Conventions

SI units are used; e is the elementary charge and mₑ the electron mass. The indices a, b, c, d run over x, y, z and are summed when repeated; ε_abc is the Levi-Civita symbol. Nucleus A has charge Z_A e and position R_A, and ∂_Aa means ∂/∂R_Aa.

The electrons have the spin-free Hamiltonian H = Σ_i p_i²/2mₑ + U. The potential U is real, multiplicative and unchanged when electrons and nuclei are translated or rotated together. The ground state Ψ, of energy E₀, is bound, real, normalised and non-degenerate, so ⟨∂_AaΨ|Ψ⟩ = 0.

With p = Σ_i p_i and L = Σ_i r_i × p_i, the electronic dipole operators are μ^el = −e Σ_i r_i and m = −(e/2mₑ)L. A uniform field B with vector potential ½B × r adds −m·B to H in first order. Hence ∂Ψ/∂B_b = G m_b Ψ, where G = Σ_n |n⟩⟨n|/(E_n − E₀) runs over all excited states, continuum included.

The molecular dipole is μ = ⟨μ^el⟩ + Σ_A Z_A e R_A. The atomic polar tensor P and the atomic axial tensor M are

P^A_ab = ∂_Aa μ_b = 2⟨∂_AaΨ|μ^el_b|Ψ⟩ + Z_A e δ_ab,

M^A_ab = I^A_ab + J^A_ab,

I^A_ab = ⟨∂_AaΨ|G m_b|Ψ⟩,  J^A_ab = (i/4ħ) Z_A e ε_abc R_Ac.

A tensor written with one index, such as P^A_a, is the vector formed by its row a.

Problem 1. What the axial tensor measures

Find the magnetic moment to first order in the nuclear velocities V_A, and the rotational strength ℛ_k = Im(⟨0|μ|1⟩·⟨1|m^tot|0⟩) of the fundamental of a harmonic mode k.

Solution. G and Ψ are real and m is imaginary. Therefore ⟨Ψ|m|Ψ⟩ = 0, and M is imaginary. Write M = (i/4ħ)K with K real.

To first order in the velocities, adiabatic perturbation theory gives the state Ψ + iħ Σ_A V_Aa G ∂_AaΨ. Its electronic moment is −2iħ Σ_A V_Aa I^A_ab. Nucleus A adds ½Z_A e (R_A × V_A)_b = −2iħ V_Aa J^A_ab. Thus

m^tot_b = −2iħ Σ_A V_Aa M^A_ab = ½ Σ_A V_Aa K^A_ab.  (1)

Let the mass-weighted normal coordinate Q, of angular frequency ω, displace the nuclei by S_Aa Q with real S. Define P_k = Σ_A S_Aa P^A_a, and M_k and K_k likewise. The dipole changes by P_k Q, and the magnetic moment is −2iħ M_k Π, with Π conjugate to Q. Since ⟨0|Q|1⟩ = √(ħ/2ω) and ⟨1|Π|0⟩ = i√(ħω/2),

ℛ_k = ħ² Im(P_k·M_k) = (ħ/4) P_k·K_k.  (2)

Problem 2. Shift of the origin

Move the origin of coordinates and of the vector potential to the point Y. Express M^A(Y) through M^A(0).

Solution. Replacing r_i by r_i − Y changes m_b by (e/2mₑ) ε_bcd Y_c p_d, so

I^A_ab(Y) − I^A_ab(0) = (e/2mₑ) ε_bcd Y_c ⟨∂_AaΨ|G p_d|Ψ⟩.  (3)

Because U is multiplicative, p_d = −(imₑ/eħ)[H, μ^el_d]. Completeness gives G(H − E₀) = 1 − |Ψ⟩⟨Ψ|, and therefore

G p_d Ψ = −(imₑ/eħ)(μ^el_d − ⟨μ^el_d⟩)Ψ.  (4)

The constant drops out of (3) because ⟨∂_AaΨ|Ψ⟩ = 0. What remains is −(i/4ħ) ε_bcd Y_c times the electronic part of P^A_ad. The nuclear term changes by −(i/4ħ) Z_A e ε_abc Y_c, which is the same expression with Z_A e δ_ad. Adding the two,

M^A_ab(Y) = M^A_ab(0) − (i/4ħ) ε_bcd Y_c P^A_ad,  (5)

or K^A_a(Y) = K^A_a(0) − Y × P^A_a. The sign belongs to Y pointing from the old origin to the new one. In Gaussian units m and J are divided by the speed of light c, and 4ħ in (5) becomes 4ħc.

Problem 3. Invariance of the rotational strength

Show that ℛ_k is independent of the origin. Then replace G by a truncated sum G′ over real states, the same at every origin, and find the origin dependence.

Solution. P_k is unaffected by the shift, and (5) gives K_k(Y) = K_k(0) − Y × P_k. Since P_k·(Y × P_k) = 0, the strength (2) is invariant.

With G′, equation (3) still holds, but (4) required completeness. The shift then has the form (5) with P replaced by the velocity form

P^vel,A_ad = (2iħe/mₑ)⟨∂_AaΨ|G′ p_d|Ψ⟩ + Z_A e δ_ad.

The electric factor in (2) is still P_k, so

ℛ_k(Y) − ℛ_k(0) = −(ħ/4) Y·(P^vel_k × P_k).  (6)

This vanishes for every Y if and only if P^vel_k × P_k = 0. Having the same polar tensor in the shift and in the electric factor secures that for all modes.

Problem 4. The translational sum rule

Evaluate Σ_A M^A_ab and check the result against (5).

Solution. Ψ is unchanged when all particles move together, so Σ_A ∂_AaΨ = −(i/ħ)p_aΨ. With the adjoint of (4) and ⟨m_b⟩ = 0,

Σ_A I^A_ab = (i/ħ)⟨p_a G m_b⟩ = −(mₑ/eħ²)⟨μ^el_a m_b⟩.

The last expectation value is imaginary, so it equals half that of the commutator [μ^el_a, m_b] = −(iħe/2mₑ) ε_abc μ^el_c. Hence

Σ_A I^A_ab = (i/4ħ) ε_abc ⟨μ^el_c⟩.  (7)

The terms J^A supply the nuclear dipole, giving

Σ_A M^A_ab = (i/4ħ) ε_abc μ_c,  or  Σ_A K^A_ab = ε_abc μ_c.  (8)

Translating a molecule of total charge q_tot shows that Σ_A P^A_ad = q_tot δ_ad. The sum of (5) over A therefore replaces μ by μ − q_tot Y, which is the dipole about the new origin. For a neutral molecule the sum (8) is independent of the origin.

Problem 5. The rotational sum rule

The paramagnetic magnetisability is χ^p_ab = 2⟨m_a G m_b⟩, so that −m·B contributes −½χ^p_ab B_a B_b to the second-order energy. Express χ^p through the tensors I^A.

Solution. Invariance under a joint rotation about axis a through the origin gives Σ_A ε_acd R_Ac ∂_AdΨ = −(i/ħ)L_aΨ. With L = −(2mₑ/e)m,

Σ_A ε_acd R_Ac I^A_db = (i/ħ)⟨L_a G m_b⟩ = −(imₑ/eħ) χ^p_ab.

Writing I = (i/4ħ)K^el for the electronic part,

χ^p_ab = −(e/4mₑ) Σ_A ε_acd R_Ac K^el,A_db.  (9)

The positions, the axial tensors and χ^p all refer to the same origin.

Problem 6. The distributed-origin gauge

Let Λ^A = K^A(R_A) be the local tensor, evaluated with the origin on its own nucleus. Rebuild M^A at a common origin, show that the resulting ℛ_k is origin independent even if Λ^A is computed with G′, and find Σ_A Λ^A for the complete G.

Solution. J^A vanishes at its own nucleus, so Λ^A is purely electronic. Setting Y = R_A in (5) gives

M^A_ab(0) = I^A_ab(R_A) + (i/4ħ) ε_bcd R_Ac P^A_ad,  (10)

or K^A_a(0) = Λ^A_a + R_A × P^A_a. The distributed-origin gauge takes (10) as the definition of M^A, with the same P as in (2).

Put D_A = S_Aa P^A_a, so that P_k = Σ_A D_A, and Λ_k = Σ_A S_Aa Λ^A_a. Insert (10) in (2) and collect the two terms belonging to each pair of nuclei:

ℛ_k = (ħ/4)[P_k·Λ_k + Σ_(A<A′) (R_A − R_A′)·(D_A × D_A′)].  (11)

Positions enter as differences and Λ^A does not refer to the common origin. Thus (11) is invariant whatever approximation supplies Λ^A.

Rotating the molecule about axis b rotates its dipole, so Σ_A ε_bcd R_Ac P^A_da = ε_abc μ_c. Combining this with (8) and (10),

Σ_A Λ^A_ab = Σ_A ε_bcd R_Ac (P^A_da − P^A_ad).  (12)

The sum of the local tensors is fixed by the geometry and the antisymmetric parts of the polar tensors.

Problem 7. A solvable model of NH₃

Put N at the origin, the threefold axis along z, and H1 at R₁ = (ρ, 0, −h). The other protons follow by rotations through ±2π/3. Assume a bond length r = 1.0 Å and a bond angle θ = 107°.

Place the ten electrons in pairs in five isotropic harmonic wells, without mutual interaction or exchange between wells. One well is centred on N and three at R_N + f(R_H − R_N). The fifth lies at R_N + ℓn, where n is the unit normal of the H₃ plane pointing towards N. Assume f = 0.6 and ℓ = 0.25 Å. All results below belong to this model.

Find μ and the tensors of H1 and N with the origin at N.

Solution. The geometry gives ρ = (2r/√3) sin(θ/2) = 0.928 Å and h = √(r² − ρ²) = 0.372 Å.

Ψ is a product of Gaussians that depends on the nuclei through the well centres C_j. Each well obeys (7) separately, with dipole −2eC_j. Let j run over wells and nuclei alike, with charges q_j and positions C_j. The chain rule then gives

P^A_a = Σ_j q_j ∂C_j/∂R_Aa,  K^A_a = Σ_j q_j C_j × ∂C_j/∂R_Aa.  (13)

Raising H1 by δ along z tilts n by −(2δ/3ρ) along x. Displacements within the H₃ plane, and those of N, leave n unchanged. Abbreviate g = 1 − 2f, s = 1 − 2f² and t = 4ℓ/(3ρ). The dipole lies along z:

μ_z = −e(3gh + 2ℓ) = -0.2768 e Å.

The non-zero tensor elements are

P^H1_xx = P^H1_yy = P^H1_zz = eg,  P^H1_zx = et,  P^N_ab = −3eg δ_ab,

K^H1_xy = −K^H1_yx = −esh,  K^H1_yz = esρ,  K^H1_zy = e(tℓ − sρ),

K^N_xy = −K^N_yx = e[6f(1 − f)h − 2ℓ].

Here g = −0.200, s = 0.280 and t = 0.359.

Problem 8. NH₃ with the origin at N or at the centre of mass

Take the masses m_N = 14.003 amu and m_H = 1.008 amu.
(a) Transfer the tensors to the centre of mass and to their own nuclei, and check (8) and (12).
(b) Obtain χ^p at both origins.
(c) Examine the rotational strengths and their invariance.

Solution. (a) The centre of mass lies on the z axis at Y = −3m_H h/(m_N + 3m_H) = −0.0661 Å. By (5), K^H1_xy changes by −egY, K^H1_yx by +egY, K^H1_zy by −etY and K^N_xy by +3egY, while K^H1_yz is unchanged.

Shifting instead to R₁, with w = s − g = 2f(1 − f), gives

Λ^H1_xy = −Λ^H1_yx = −ewh,  Λ^H1_yz = ewρ,  Λ^H1_zy = e[t(ℓ + h) − wρ].

For any tensor T of H1, the three rotated copies sum to a tensor with xy element (3/2)(T_xy − T_yx), xx and yy elements (3/2)(T_xx + T_yy), and zz element 3T_zz. In units of e Å:

Element | origin at N | centre of mass | own nucleus
H1, xy | -0.1042 | -0.1174 | -0.1786
H1, yz | 0.2599 | 0.2599 | 0.4455
H1, zy | -0.1701 | -0.1464 | -0.2222
N, xy | 0.0357 | 0.0754 | 0.0357
Sum over nuclei, xy | -0.2768 | -0.2768 | -0.5000

At either common origin the sum is −e(3gh + 2ℓ) = μ_z, as (8) requires. The local tensors sum to −2eℓ, and the right side of (12) is (3/2)(−ρet) = −2eℓ as well. Dropping the local tensors from (10) would give μ_z + 2eℓ = 0.2232 e Å, which has the opposite sign to μ_z and violates (8).

(b) With the origin at N, the nitrogen term of (9) vanishes, and K^el,H1 follows from K^H1 on replacing s by −2f². The tensor T_ab = ε_acd R_1c K^el,H1_db has

T_xx = −2ef²h²,  T_yy = −2ef²(h² + ρ²) − etℓρ,  T_zz = −2ef²ρ².

Summing over the protons,

χ^p_xx = (e²/2mₑ)[3f²h² + (3/2)f²ρ² + ℓ²] = 9.54 × 10⁻²⁹ J/T²,

χ^p_zz = (3e²/2mₑ)f²ρ² = 1.31 × 10⁻²⁸ J/T².

With the centre-of-mass positions and tensors, (9) gives the same χ^p_zz and χ^p_xx = 9.07 × 10⁻²⁹ J/T².

For a direct check, split the angular momentum of each electron into the part about its well centre, which annihilates the Gaussian, and C_j × p_i. Equation (4) gives ⟨p_a G p_b⟩ = (mₑ/2)δ_ab per electron. Hence χ^p_xx = (e²/2mₑ) Σ_wells (C_jy² + C_jz²), which about the point Y is

χ^p_xx = (e²/2mₑ)[Y² + 3(fh + Y)² + (3/2)f²ρ² + (ℓ − Y)²].

This reproduces both values.

(c) Both origins lie in the mirror plane xz, and the normal modes can be chosen even or odd under that reflection. For an even mode the polar vector P_k lies in the plane and the axial vector K_k along y. For an odd mode the roles are exchanged. Thus ℛ_k = 0 for each such mode at both origins.

To test the invariance on a non-zero product, displace H1 alone along u = (0, 1, 1)/√2, a pattern that is neither even nor odd. With P_u = u_a P^H1_a and K_u = u_a K^H1_a,

P_u·K_u = (e/2)[t K^H1_yx + g(K^H1_yz + K^H1_zy)].

At N this is ½e²t(sh + gℓ) = 0.00973 e² Å. On moving to the centre of mass, the bracket gains +egtY from its first term and −egtY from its last, so the product is again 0.00973 e² Å.

Suppose the shift were governed by a different tensor, assumed here to be P^vel,H1_ab = eg δ_ab. The second change would be missing, and the product would move by ½e²gtY to 0.0121 e² Å, in agreement with (6). In the distributed-origin gauge the shift is governed by P itself, and the local tensors of part (a) give 0.00973 e² Å at N and at the centre of mass.

The test of invariance extends to any origin Y on the z axis: the figure shows P_u·K_u for the same displacement of H1, with f = 0.6 and ℓ = 0.25 Å. When P governs the shift, as it does for the complete G and in the distributed-origin gauge, the product stays at 0.00973 e² Å. With the assumed P^vel it follows a line of slope ½e²gt and even changes sign once the origin lies more than 0.27 Å above N.

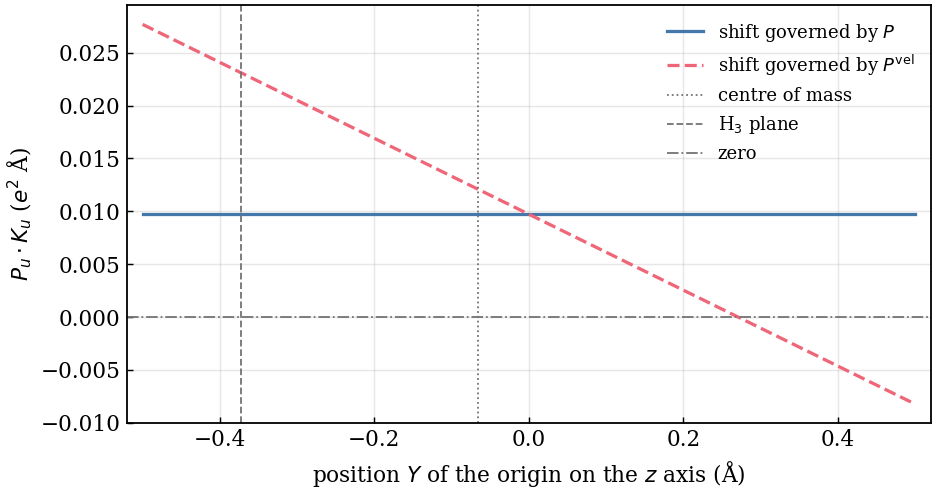

